**Question.** How do I derive the Mott formula for Coulomb scattering of two identical charged particles of spin $s$, including the factor $2/(2s+1)$ in the interference term? And what changes between $^{13}$C on $^{13}$C and $^{12}$C on $^{13}$C if both pairs have the same Coulomb parameter $\eta$?

---

**Answer.** Solve the Coulomb problem for the relative coordinate, impose exchange symmetry on the complete state including spin, and average over the spins.

## Premises and conventions

- The particles are nonrelativistic point charges $Ze$ of mass $M$ and spin $s$. Their interaction is the Coulomb repulsion alone, so it does not act on spin.
- The relative coordinate is $\mathbf r=\mathbf r_1-\mathbf r_2$, the reduced mass is $\mu=M/2$, the relative speed is $v$, and $k=\mu v/\hbar$.
- The Coulomb parameter is
$$\eta=\frac{Z^2e^2}{4\pi\varepsilon_0\hbar v}.$$
- $\theta$ is the centre-of-mass angle, with $0<\theta<\pi$.
- Beam and target are unpolarised. The detector does not resolve spin, and it counts either particle of the pair.

## Step 1: the Coulomb wave

Since $(2\mu/\hbar^2)\,Z^2e^2/(4\pi\varepsilon_0 r)=2\eta k/r$, the relative motion obeys
$$\left(\nabla^2+k^2-\frac{2\eta k}{r}\right)\psi=0 .$$

Try $\psi=e^{ikz}g(\xi)$ with $\xi=r-z$. The derivatives needed are
$$\partial_z\xi=-\frac{\xi}{r},\qquad |\nabla\xi|^2=\frac{2\xi}{r},\qquad \nabla^2\xi=\frac{2}{r}.$$

They give
$$\nabla^2\!\left(e^{ikz}g\right)=e^{ikz}\left[-k^2g-\frac{2ik\xi}{r}g'+\frac{2\xi}{r}g''+\frac2r g'\right].$$

The terms in $k^2$ cancel, and the common factor $2/r$ drops out:
$$\xi g''+(1-ik\xi)g'-\eta k\,g=0 .$$

With $u=ik\xi$ this becomes Kummer's equation,
$$u\,\frac{d^2g}{du^2}+(1-u)\frac{dg}{du}+i\eta\, g=0 .$$

Its solution regular at $u=0$ is $g=A\;{}_1F_1(-i\eta;1;ik\xi)$, with a constant $A$.

## Step 2: the scattering amplitude

For $x=k\xi\to\infty$, the standard asymptotic form of the Kummer function has two parts. With the leading term of each,
$${}_1F_1(-i\eta;1;ix)\sim e^{\pi\eta/2}\left[\frac{e^{i\eta\ln x}}{\Gamma(1+i\eta)}-\frac{i\,e^{ix}e^{-i\eta\ln x}}{x\,\Gamma(-i\eta)}\right].$$

The first part is multiplied by a series $1-i\eta^2/x+\dots$. Its correction of order $1/x$ keeps the phase factor $e^{ikz}$ of the incident wave, so it does not mix with the outgoing wave $e^{ikr}$ in the second part.

Choose $A=e^{-\pi\eta/2}\,\Gamma(1+i\eta)$, which gives the incident part unit modulus at large distance. From $\Gamma(1-i\eta)=-i\eta\,\Gamma(-i\eta)$ it follows that
$$-i\,\frac{\Gamma(1+i\eta)}{\Gamma(-i\eta)}=-\eta\,\frac{\Gamma(1+i\eta)}{\Gamma(1-i\eta)}=-\eta\, e^{2i\sigma_0},\qquad \sigma_0=\arg\Gamma(1+i\eta).$$

Now insert $\xi=2r\sin^2(\theta/2)$. The outgoing part is
$$f(\theta)\,\frac{e^{i(kr-\eta\ln 2kr)}}{r},\qquad
f(\theta)=-\frac{\eta}{2k\sin^2(\theta/2)}\,e^{2i\sigma_0-i\eta\ln\sin^2(\theta/2)} .$$

The logarithmic phases add terms of order $1/r$ to the local wave number, and these vanish as $r\to\infty$. The incident current density is therefore $v$, and the outgoing one is $v|f|^2/r^2$. For distinguishable particles, the cross section for finding particle 1 at $\theta$ is $|f(\theta)|^2$.

## Step 3: exchange symmetry

Exchanging the particles sends $\mathbf r\to-\mathbf r$ and swaps the spin labels. By the spin–statistics theorem the complete state is multiplied by $\epsilon=(-1)^{2s}$. For initial spin projections $m_1,m_2$ it is
$$\Psi=\frac{1}{\sqrt2}\Big[\psi(\mathbf r)\,|m_1m_2\rangle+\epsilon\,\psi(-\mathbf r)\,|m_2m_1\rangle\Big].$$

Here $\psi$ stands for a normalised wave packet built from the waves of Step 1. Before the collision $\psi(\mathbf r)$ and $\psi(-\mathbf r)$ occupy separate regions, so $\Psi$ has norm 1.

Define $\chi_\pm=\tfrac12\big(|m_1m_2\rangle\pm|m_2m_1\rangle\big)$. Then
$$\Psi=\frac1{\sqrt2}\Big\{[\psi(\mathbf r)+\epsilon\psi(-\mathbf r)]\chi_++[\psi(\mathbf r)-\epsilon\psi(-\mathbf r)]\chi_-\Big\}.$$

The vectors $\chi_+$ and $\chi_-$ are orthogonal, with
$$\langle\chi_\pm|\chi_\pm\rangle=\tfrac12\left(1\pm\delta_{m_1m_2}\right).$$

The reflection $\mathbf r\to-\mathbf r$ replaces $\theta$ by $\pi-\theta$, and $f$ does not depend on azimuth. The outgoing spatial amplitudes are therefore $[f(\theta)\pm\epsilon f(\pi-\theta)]/\sqrt2$.

A count in the solid angle $d\Omega$ arises in two exclusive ways: particle 1 enters it, or particle 2 does. By symmetry the two are equally probable, and their sum cancels the factor $\tfrac12$ from the squared normalisation. Hence
$$\left(\frac{d\sigma}{d\Omega}\right)_{m_1m_2}=\sum_{\pm}\frac{1\pm\delta_{m_1m_2}}{2}\,\big|f(\theta)\pm\epsilon f(\pi-\theta)\big|^2 .$$

Expanding the squares gives
$$\left(\frac{d\sigma}{d\Omega}\right)_{m_1m_2}=|f(\theta)|^2+|f(\pi-\theta)|^2+2\epsilon\,\delta_{m_1m_2}\,\mathrm{Re}\big[f(\theta)f^*(\pi-\theta)\big].$$

Interference thus requires equal spin projections: for $m_1\ne m_2$ the spins label the two paths.

## Step 4: spin average

Of the $(2s+1)^2$ equally likely pairs $(m_1,m_2)$, $2s+1$ have $m_1=m_2$. The average of $\delta_{m_1m_2}$ is therefore $1/(2s+1)$, and
$$\frac{d\sigma}{d\Omega}=|f(\theta)|^2+|f(\pi-\theta)|^2+\frac{2(-1)^{2s}}{2s+1}\,\mathrm{Re}\big[f(\theta)f^*(\pi-\theta)\big].$$

## Step 5: insert the Coulomb amplitude

The phase $2\sigma_0$ does not depend on $\theta$, so it cancels in the product. With $\sin^2[(\pi-\theta)/2]=\cos^2(\theta/2)$ this gives
$$f(\theta)f^*(\pi-\theta)=\left(\frac{\eta}{2k}\right)^2\frac{e^{-i\eta\ln\tan^2(\theta/2)}}{\sin^2(\theta/2)\cos^2(\theta/2)} .$$

Taking the real part gives the Mott formula:
$$\boxed{\frac{d\sigma}{d\Omega}=\left(\frac{\eta}{2k}\right)^2\left\{\csc^4\frac\theta2+\sec^4\frac\theta2+\frac{2(-1)^{2s}}{2s+1}\,\frac{\cos\!\left[\eta\ln\tan^2(\theta/2)\right]}{\sin^2(\theta/2)\cos^2(\theta/2)}\right\}}$$

## Illustration: $^{13}$C on $^{13}$C and $^{12}$C on $^{13}$C

Treat the nuclei as bare point charges with $Z=$ 6 and masses of 12 amu and 13 amu. For $^{13}$C the model uses an assumed value $2s=$ 1, that is, $s=1/2$. Both pairs have $\eta=$ 10.

Equal $\eta$ and equal charges mean equal relative speed, here $v/c=$ 0.0263. The reduced masses differ, and so do the wave numbers: $k=$ 8.06 × 10¹⁴ m⁻¹ for $^{13}$C on $^{13}$C, and $k'=$ 7.74 × 10¹⁴ m⁻¹ for $^{12}$C on $^{13}$C.

The nuclei of the mixed pair are distinguishable, so no exchange term appears. If the detector again counts either nucleus,
$$\left(\frac{d\sigma}{d\Omega}\right)_{12,13}=\left(\frac{\eta}{2k'}\right)^2\left\{\csc^4\frac\theta2+\sec^4\frac\theta2\right\}.$$

Dividing the two results for $s=1/2$, and using $\sin^2(\theta/2)\cos^2(\theta/2)=\tfrac14\sin^2\theta$, gives
$$\frac{(d\sigma/d\Omega)_{13,13}}{(d\sigma/d\Omega)_{12,13}}=\left(\frac{k'}{k}\right)^2\left\{1-\frac{\sin^2\theta}{4-2\sin^2\theta}\cos\!\left[\eta\ln\tan^2\frac\theta2\right]\right\},\qquad \frac{k'}{k}=\frac{2M_{12}}{M_{12}+M_{13}} .$$

Two angles show both signs of the interference:

- At $\theta=\pi/2$ the logarithm vanishes and the cosine is $1$. The brace equals $1/2$ for any $\eta$.
- At $\theta_1=2\arctan e^{-\pi/(2\eta)}=$ 81.0° the argument of the cosine is $-\pi$, and the exchange term is positive.

| Angle | $^{13}$C on $^{13}$C (m²/sr) | $^{12}$C on $^{13}$C (m²/sr) | Ratio |
|---|---|---|---|
| $\pi/2$ | 1.54 × 10⁻²⁸ | 3.34 × 10⁻²⁸ | 0.461 |
| $\theta_1$ | 4.89 × 10⁻²⁸ | 3.59 × 10⁻²⁸ | 1.36 |

The mass factor $(k'/k)^2=$ 0.922 is the same in both rows. The change from a ratio below 1 at $\pi/2$ to one above 1 at $\theta_1$ therefore comes from the exchange term of the identical pair.

How does the exchange term show up over a wider range of angles? The plot gives both cross sections against $\theta$ at fixed $Z=$ 6 and $\eta=$ 10, with $s=1/2$ for $^{13}$C. The curve for $^{13}$C on $^{13}$C swings below and above the smooth curve for $^{12}$C on $^{13}$C, symmetrically about its minimum at $\pi/2$, and the relative size of the swings decreases away from that angle.

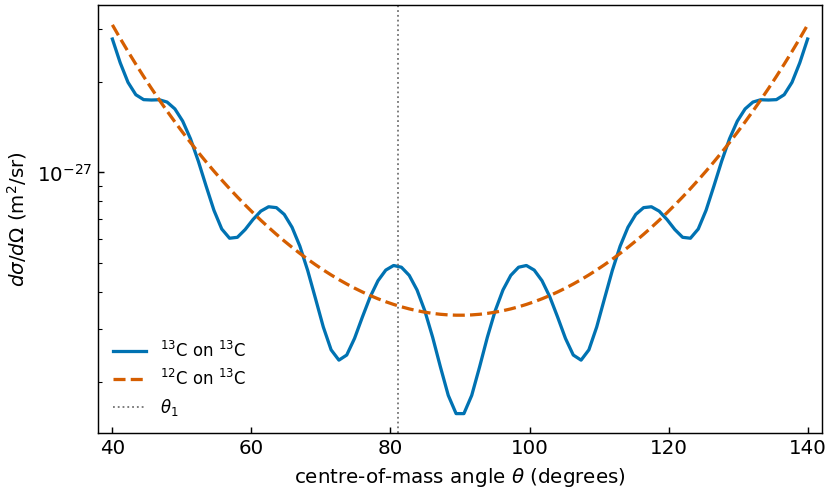

